# Angle-averaged Debye induction energy

The permanent multipoles of one molecule produce an electric field at a second molecule. The field induces a dipole there, and the energy of the pair falls. The Debye induction energy is this change of energy, averaged over the orientations of both molecules.

## Premises and conventions

We use SI units and write $\kappa=4\pi\varepsilon_0$. The results hold under four premises.

1. Each molecule is neutral and rigid. Its permanent charges $q_i$ sit at positions $\mathbf s_i$ measured from a centre fixed in the molecule; for a continuous distribution the sums over $i$ become integrals. All moments refer to this centre, and rotations are taken about it. The two centres are a distance $r$ apart, and the spheres about them that contain the charges do not overlap.
2. Each molecule responds to the field $\mathbf E$ at its centre with a point dipole $\mathbf p=\alpha\mathbf E$. The static polarisability $\alpha$ is a positive scalar, and $\alpha'=\alpha/\kappa$ is the polarisability volume. The model contains no response to field gradients and no nonlinear response.
3. The polarising field is that of the partner's permanent charges. The energy is thus taken to first order in the polarisabilities.
4. Orientations are classical variables. The bracket $\langle\cdots\rangle$ is the average with equal weight for all orientations of each molecule. The average with Boltzmann weights is written $\langle\cdots\rangle_T$.

Let $\mathbf n$ be the unit vector from the centre of a source molecule towards its partner. In axes fixed in the source it has polar angle $\theta$ and azimuth $\varphi$, and we put $u=\cos\theta$. Turning the source through all orientations with equal weight spreads $\mathbf n$ uniformly over the unit sphere, so for any function $g(\mathbf n)$

$$\langle g\rangle=\frac1{4\pi}\int_0^{2\pi}d\varphi\int_{-1}^{1}du\;g .$$

## Problem 1. Energy of an induced dipole

Find the energy of a polarisable molecule in a fixed field $\mathbf E$. Use it to write the induction energy of a pair at fixed orientations.

**Solution.** The field needed to hold a dipole $\mathbf p'$ is $\mathbf p'/\alpha$. The work stored in the molecule when its dipole is built up from zero to $\mathbf p$ is therefore $\int\mathbf p'\cdot d\mathbf p'/\alpha=p^2/(2\alpha)$. The dipole also has the energy $-\mathbf p\cdot\mathbf E$ in the field. Adding the two and completing the square gives

$$W(\mathbf p)=\frac{p^2}{2\alpha}-\mathbf p\cdot\mathbf E=\frac{|\mathbf p-\alpha\mathbf E|^2}{2\alpha}-\frac12\alpha E^2 .$$

The minimum lies at $\mathbf p=\alpha\mathbf E$ and has the value $-\tfrac12\alpha E^2$. Half of the interaction energy $-\alpha E^2$ has been spent on distorting the molecule.

Let $\mathbf E_1$ be the field of the permanent charges of molecule 1 at the centre of molecule 2, and $\mathbf E_2$ the field of molecule 2 at the centre of molecule 1. By premise 3 the two polarisation energies add:

$$U=-\tfrac12\alpha_2E_1^2-\tfrac12\alpha_1E_2^2 . \tag{1}$$

Neither term can be positive. Because the polarisabilities are scalars, the first term is independent of the orientation of molecule 2, and the second is independent of that of molecule 1. Averaging $U$ thus reduces to finding the mean square field of a single molecule.

## Problem 2. Field of an axial multipole

Expand the potential of a molecule in powers of $1/r$. For a charge distribution with rotational symmetry about the $z$ axis, find the field of the term of order $l$, and write out $E^2$ for a dipole and for a quadrupole.

**Solution.** For $r>s_i$ the generating function of the Legendre polynomials $P_l$ gives

$$\frac1{|r\mathbf n-\mathbf s_i|}=\sum_{l=0}^\infty\frac{s_i^l}{r^{l+1}}P_l(\mathbf n\cdot\hat{\mathbf s}_i),$$

where $\hat{\mathbf s}_i=\mathbf s_i/s_i$. The Coulomb potential of the molecule is then

$$\Phi=\sum_{l=0}^\infty\frac{f_l(\mathbf n)}{\kappa r^{l+1}},\qquad f_l(\mathbf n)=\sum_iq_is_i^l\,P_l(\mathbf n\cdot\hat{\mathbf s}_i). \tag{2}$$

The function $f_0$ is the total charge and vanishes for a neutral molecule.

With axial symmetry we may average each charge over its azimuth about $z$. By the addition theorem of spherical harmonics this replaces $P_l(\mathbf n\cdot\hat{\mathbf s}_i)$ with $P_l(u)P_l(\cos\theta_i)$, where $\theta_i$ is the polar angle of $\mathbf s_i$. Hence

$$f_l=Q_lP_l(u),\qquad Q_l=\sum_iq_is_i^lP_l(\cos\theta_i).$$

This fixes the normalisation of the moments. The dipole moment is $\mu=Q_1=\sum_iq_iz_i$, and the quadrupole moment is $\Theta=Q_2=\tfrac12\sum_iq_i(3z_i^2-s_i^2)$.

From $\mathbf E=-\nabla\Phi$, the term of order $l$ has the components

$$E_r=\frac{(l+1)Q_lP_l(u)}{\kappa r^{l+2}},\qquad E_\theta=\frac{Q_l\sin\theta\,P_l'(u)}{\kappa r^{l+2}}, \tag{3}$$

where the prime on $P_l$ means $d/du$. There is no azimuthal component. Inserting $P_1=u$ and $P_2=\tfrac12(3u^2-1)$, squaring and adding, we obtain

$$E^2_{\rm dip}=\frac{\mu^2(1+3u^2)}{\kappa^2r^6},\qquad E^2_{\rm quad}=\frac{9\Theta^2(1-2u^2+5u^4)}{4\kappa^2r^8}. \tag{4}$$

## Problem 3. Mean square field of an axial molecule

Average the square of the field (3) for general $l$. Show that different orders do not interfere in the average, and check the result against Coulomb's law for a single displaced charge.

**Solution.** The radial components call for the orthogonality relation

$$\langle P_lP_k\rangle=\frac12\int_{-1}^1P_lP_k\,du=\frac{\delta_{lk}}{2l+1}.$$

For the polar components start from Legendre's equation, $[(1-u^2)P_l']'=-l(l+1)P_l$. Multiply it by $P_k$ and integrate by parts. The boundary term vanishes because $1-u^2=0$ at both ends, which leaves

$$\langle(1-u^2)P_l'P_k'\rangle=\frac{l(l+1)}{2l+1}\,\delta_{lk}.$$

Both averages vanish for $l\ne k$, so the cross terms between different orders drop out of $\langle E^2\rangle$. For $l=k$ the radial and polar parts add to

$$\frac{(l+1)^2}{2l+1}+\frac{l(l+1)}{2l+1}=l+1 .$$

The mean square field is therefore a sum with one term for each multipole:

$$\langle E^2\rangle=\sum_l\frac{(l+1)\,Q_l^2}{\kappa^2r^{2l+4}}. \tag{5}$$

With $\langle u^2\rangle=\tfrac13$ and $\langle u^4\rangle=\tfrac15$, the two expressions (4) average to $2\mu^2/(\kappa^2r^6)$ and $3\Theta^2/(\kappa^2r^8)$, in agreement with (5).

The derivation of (5) did not use neutrality, so the formula also applies to a single charge $q$ on the axis at $z=s$, with $0<s<r$. Coulomb's law gives

$$\langle E^2\rangle=\frac{q^2}{2\kappa^2}\int_{-1}^1\frac{du}{(r^2+s^2-2rsu)^2}=\frac{q^2}{\kappa^2(r^2-s^2)^2}.$$

The expansion of the last expression in $s^2/r^2$ is $\sum_l(l+1)q^2s^{2l}/(\kappa^2r^{2l+4})$. This charge has the moments $Q_l=qs^l$, so the factor $l+1$ is confirmed at every order.

## Problem 4. Molecules without axial symmetry

Show that (5) holds for an arbitrary charge distribution once $Q_l^2$ is suitably defined. Express $Q_1^2$ and $Q_2^2$ through the dipole vector and the quadrupole tensor.

**Solution.** Let $\nabla_{\!n}$ be the gradient on the unit sphere. The field of the potential (2) is

$$\mathbf E=\sum_l\frac{(l+1)f_l\,\mathbf n-\nabla_{\!n}f_l}{\kappa r^{l+2}},$$

and $\nabla_{\!n}f_l$ is perpendicular to $\mathbf n$. Each term $f_l/r^{l+1}$ satisfies Laplace's equation, which requires $\nabla_{\!n}^2f_l=-l(l+1)f_l$. The sphere has no boundary, so integration by parts gives

$$\langle\nabla_{\!n}f_l\cdot\nabla_{\!n}f_k\rangle=l(l+1)\langle f_lf_k\rangle=k(k+1)\langle f_lf_k\rangle .$$

For $l\ne k$ the last two expressions can agree only if $\langle f_lf_k\rangle=0$, and then the average of the gradients vanishes too. The cross terms again drop out. A diagonal term carries the factor $(l+1)^2+l(l+1)=(l+1)(2l+1)$ times $\langle f_l^2\rangle$. Equation (5) therefore holds with

$$Q_l^2\equiv(2l+1)\langle f_l^2\rangle . \tag{6}$$

For $f_l=Q_lP_l(u)$ this reproduces the square of the axial moment.

In Cartesian components, with repeated indices summed, $f_1=\mu_an_a$ and $f_2=\Theta_{ab}n_an_b$, where

$$\mu_a=\sum_iq_is_{ia},\qquad\Theta_{ab}=\tfrac12\sum_iq_i\,(3s_{ia}s_{ib}-s_i^2\delta_{ab}).$$

Isotropy fixes the form of the averages of products of $n_a$, and the condition $n_an_a=1$ fixes their prefactors:

$$\langle n_an_b\rangle=\tfrac13\delta_{ab},\qquad\langle n_an_bn_cn_d\rangle=\tfrac1{15}(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).$$

The first gives $Q_1^2=\mu_a\mu_a=\mu^2$. Since $\Theta_{ab}$ is symmetric and traceless, the second gives $\langle f_2^2\rangle=\tfrac2{15}\Theta_{ab}\Theta_{ab}$. In the principal axes of the tensor,

$$\Theta^2\equiv Q_2^2=\tfrac23\left(\Theta_{xx}^2+\Theta_{yy}^2+\Theta_{zz}^2\right). \tag{7}$$

From here on $\Theta^2$ means this invariant. An axial molecule has $\Theta_{xx}=\Theta_{yy}=-\tfrac12\Theta_{zz}$, and (7) then reduces to $\Theta_{zz}^2$.

## Problem 5. A tetrahedral molecule

A neutral charge distribution is invariant under the rotations of a regular tetrahedron. Find its lowest allowed multipole and the mean square field of that multipole.

**Solution.** Put the coordinate axes along the three twofold axes. By (2), $r^lf_l$ is a homogeneous polynomial of degree $l$ in the coordinates $x,y,z$ of the point $r\mathbf n$. It satisfies Laplace's equation, because $\nabla_{\!n}^2f_l=-l(l+1)f_l$, and it shares the symmetry of the charges.

Each twofold rotation reverses two coordinates. A monomial survives all three rotations if its exponents are all even or all odd, and is excluded otherwise.

- At degree 1 no monomial survives, so the dipole vanishes.
- At degree 2 the survivors are $x^2$, $y^2$ and $z^2$. The threefold rotations permute them and force equal coefficients. As $x^2+y^2+z^2$ does not satisfy Laplace's equation, the common coefficient is zero and the quadrupole vanishes.
- At degree 3 the single survivor is $xyz$. It is unchanged by the threefold rotations and satisfies Laplace's equation, so an octupole is allowed.

Using $P_3(u)=\tfrac12(5u^3-3u)$ in (2) and collecting the coefficient of $n_xn_yn_z$, we find

$$f_3=6\Omega\,n_xn_yn_z=3\Omega\,u(1-u^2)\sin2\varphi,\qquad\Omega\equiv\tfrac52\sum_iq_ix_iy_iz_i .$$

The azimuthal average of $\sin^22\varphi$ is $\tfrac12$, so

$$\langle f_3^2\rangle=\tfrac92\Omega^2\left(\tfrac13-\tfrac25+\tfrac17\right)=\tfrac{12}{35}\Omega^2 .$$

Equations (6) and (5) then give

$$Q_3^2=\tfrac{12}5\Omega^2,\qquad\langle E^2_{\rm oct}\rangle=\frac{48\,\Omega^2}{5\kappa^2r^{10}}. \tag{8}$$

## Problem 6. The Debye induction energy

Combine the preceding results into the angle-averaged induction energy $U_{\rm D}=\langle U\rangle$ of two molecules. Write out the dipole, quadrupole and tetrahedral octupole terms.

**Solution.** Let $Q_{l,1}^2$ and $Q_{l,2}^2$ be the invariants (6) of molecules 1 and 2. Average (1) and insert (5) for each field. Neutrality removes $l=0$, and

$$U_{\rm D}=-\sum_{l=1}^\infty\frac{l+1}2\;\frac{\alpha_2Q_{l,1}^2+\alpha_1Q_{l,2}^2}{(4\pi\varepsilon_0)^2\,r^{2l+4}}. \tag{9}$$

For $l=1$ the factor 2 in the mean square field cancels the factor $\tfrac12$ in the polarisation energy:

$$\boxed{U_{\rm dip}=-\frac{\mu_1^2\alpha_2+\mu_2^2\alpha_1}{(4\pi\varepsilon_0)^2\,r^6}} \tag{10}$$

For $l=2$ each pairing of a quadrupole with the partner's polarisability carries the factor $\tfrac32$:

$$\boxed{U_{\rm quad}=-\frac32\,\frac{\Theta_1^2\alpha_2+\Theta_2^2\alpha_1}{(4\pi\varepsilon_0)^2\,r^8}} \tag{11}$$

If molecule 2 is tetrahedral, its octupole contributes, by (8),

$$U_{\rm oct}=-\frac{24}5\,\frac{\Omega_2^2\alpha_1}{(4\pi\varepsilon_0)^2\,r^{10}}. \tag{12}$$

Every nonzero term of (9) is negative and rises towards zero as $r$ grows, so each gives an attraction. There is no term in $r^{-7}$, because the dipole–quadrupole cross term in $E^2$ averages to zero. For two identical molecules the two pairings are equal, and (10) becomes $-2\mu^2\alpha/(\kappa^2r^6)$.

For a source that has both a dipole and a quadrupole, the partner's polarisability cancels from the ratio of the two contributions. The quadrupole contribution is $3\Theta^2/(2\mu^2r^2)$ times the dipole contribution.

## Problem 7. In what sense is the result independent of temperature?

Equation (9) contains no temperature because it gives all orientations equal weight. Find the Boltzmann average of $U$ at fixed $r$ to first order in $\beta=1/(k_{\rm B}T)$. Evaluate it for a point dipole next to a polarisable partner that has no permanent moments.

**Solution.** Take the orientation-dependent energy of the pair to be $V=U_{\rm es}+U$, where $U_{\rm es}$ is the Coulomb energy between the permanent charges of the two molecules. For $\beta|V|\ll1$ at all orientations, expanding the exponentials gives

$$\langle U\rangle_T=\frac{\langle Ue^{-\beta V}\rangle}{\langle e^{-\beta V}\rangle}=\langle U\rangle-\beta\left(\langle UV\rangle-\langle U\rangle\langle V\rangle\right)+O(\beta^2).$$

Averaging over the orientations of one molecule turns its charges into a neutral, spherically symmetric distribution. By Gauss's law that distribution has no field outside its sphere. Thus $U_{\rm es}$ averages to zero over the orientations of either molecule while the other is held fixed, and $\langle U_{\rm es}\rangle=0$.

Each term of (1) is independent of the orientation of one of the molecules. Averaging over that molecule first shows that $\langle UU_{\rm es}\rangle=0$ as well. What remains is

$$\langle U\rangle_T=U_{\rm D}-\frac{\langle U^2\rangle-\langle U\rangle^2}{k_{\rm B}T}+O(\beta^2). \tag{13}$$

The Debye energy is the temperature-independent leading term of this expansion. The first correction is minus a variance divided by $k_{\rm B}T$, so it cannot be positive. The same expansion applied to the permanent charges gives $\langle U_{\rm es}\rangle_T=-\beta\langle U_{\rm es}^2\rangle+O(\beta^2)$. As $T\to\infty$ the mean electrostatic energy therefore vanishes, while the mean induction energy tends to $U_{\rm D}$.

For a point dipole $\mu_1$ and a partner without permanent moments, $U_{\rm es}=0$. Equations (1) and (4) give

$$U=-U_0\,\frac{1+3u^2}2=-U_0\,[1+P_2(u)],\qquad U_0=\frac{\mu_1^2\alpha_2}{\kappa^2r^6}.$$

The energy runs from $-U_0/2$, with the dipole perpendicular to the line of centres, to $-2U_0$, with the dipole along it. Its mean is $-U_0$ and its variance is $U_0^2\langle P_2^2\rangle=U_0^2/5$. With $\eta=U_0/(k_{\rm B}T)$,

$$\langle U\rangle_T=-U_0\left[1+\frac{\int_{-1}^1P_2\,e^{\eta P_2}\,du}{\int_{-1}^1e^{\eta P_2}\,du}\right]=-U_0\left[1+\frac\eta5+O(\eta^2)\right]. \tag{14}$$

## Problem 8. A model of H₂O–CH₄ at 0.4 nm

Represent the process-gas pair H₂O–CH₄ by two polarisable sets of point multipoles at $r=$ 0.4 nm. The symmetries and parameters below are assumed, and the results are those of this model.

- Molecule 1 stands for H₂O. It has an assumed dipole $\mu_1=$ 1.8 D (debye) along $z$ and an assumed polarisability volume $\alpha_1'=$ 1.5 Å³. Its assumed quadrupole has the principal values $(\Theta_{xx},\Theta_{yy},\Theta_{zz})=(\Theta_0,-\Theta_0,0)$ with $\Theta_0=$ 2.5 D Å. It is given no higher moments.
- Molecule 2 stands for CH₄. It is assumed to be tetrahedral, with an assumed octupole $\Omega_2=$ 2 D Å² and an assumed polarisability volume $\alpha_2'=$ 2.5 Å³. It is given no higher moments.

(a) Find the contributions to $U_{\rm D}$ and their sum. (b) Keeping just the dipole of molecule 1 and the polarisability of molecule 2, find the effect of Boltzmann weighting at $T=$ 300 K.

**Solution.** (a) By Problem 5, $\mu_2=0$ and $\Theta_2=0$, so one pairing remains in each of (10) and (11). The quadrupole of molecule 1 is not axial, and (7) gives $\Theta_1^2=\tfrac43\Theta_0^2$, or $\Theta_1=$ 2.89 D Å. Substituting $\alpha=\kappa\alpha'$ in (10), (11) and (12) removes one factor of $\kappa$:

$$U_{\rm D}=-\frac1{4\pi\varepsilon_0}\left[\frac{\mu_1^2\alpha_2'}{r^6}+\frac{2\Theta_0^2\alpha_2'}{r^8}+\frac{24\,\Omega_2^2\alpha_1'}{5\,r^{10}}\right].$$

The table lists each term with the root-mean-square field that produces it, taken from (5).

| Source | Polarised molecule | RMS field (V/nm) | Energy (meV) | Share of sum (%) |
|---|---|---|---|---|
| Dipole of 1 | 2 | 1.19 | −1.23 | 79.7 |
| Quadrupole of 1 | 2 | 0.586 | −0.298 | 19.2 |
| Octupole of 2 | 1 | 0.181 | −0.0171 | 1.1 |

The sum is $U_{\rm D}=$ −1.55 meV, or −149 J per mole of pairs. The dipole term is the largest. The ratio of the quadrupole term to it is $3\Theta_1^2/(2\mu_1^2r^2)=$ 0.241. Using the component along the dipole axis, $\Theta_{zz}=0$, in place of the invariant (7) would lose the whole quadrupole term.

The dipole term is the largest at every separation in the plot, and the sum approaches it as $r$ grows because the quadrupole and octupole terms fall off faster. The magnitudes are drawn against $r$ on logarithmic axes, with the moments and polarisabilities held at their assumed values, so the three terms are straight lines of slope $-6$, $-8$ and $-10$. The vertical line marks the separation $r=$ 0.4 nm used in the table.

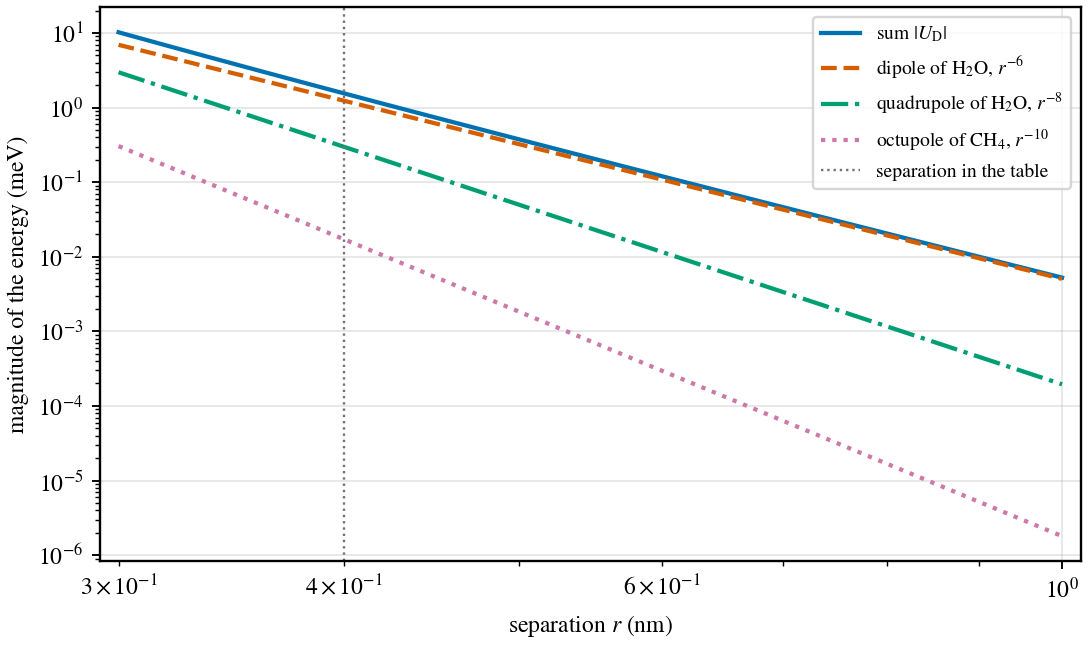

(b) The reduced model is the case treated in (14), with $U_0=$ 1.23 meV. The thermal energy is $k_{\rm B}T=$ 25.9 meV, so $\eta=$ 0.0477. The first-order term $\eta/5$ increases the magnitude of the mean energy by 0.955 %. Numerical evaluation of the two integrals in (14) gives an increase of 0.961 %.

The mean induction energy of the reduced model at 0.4 nm is thus −1.246 meV with Boltzmann weights at 300 K, compared with the temperature-independent Debye value of −1.234 meV.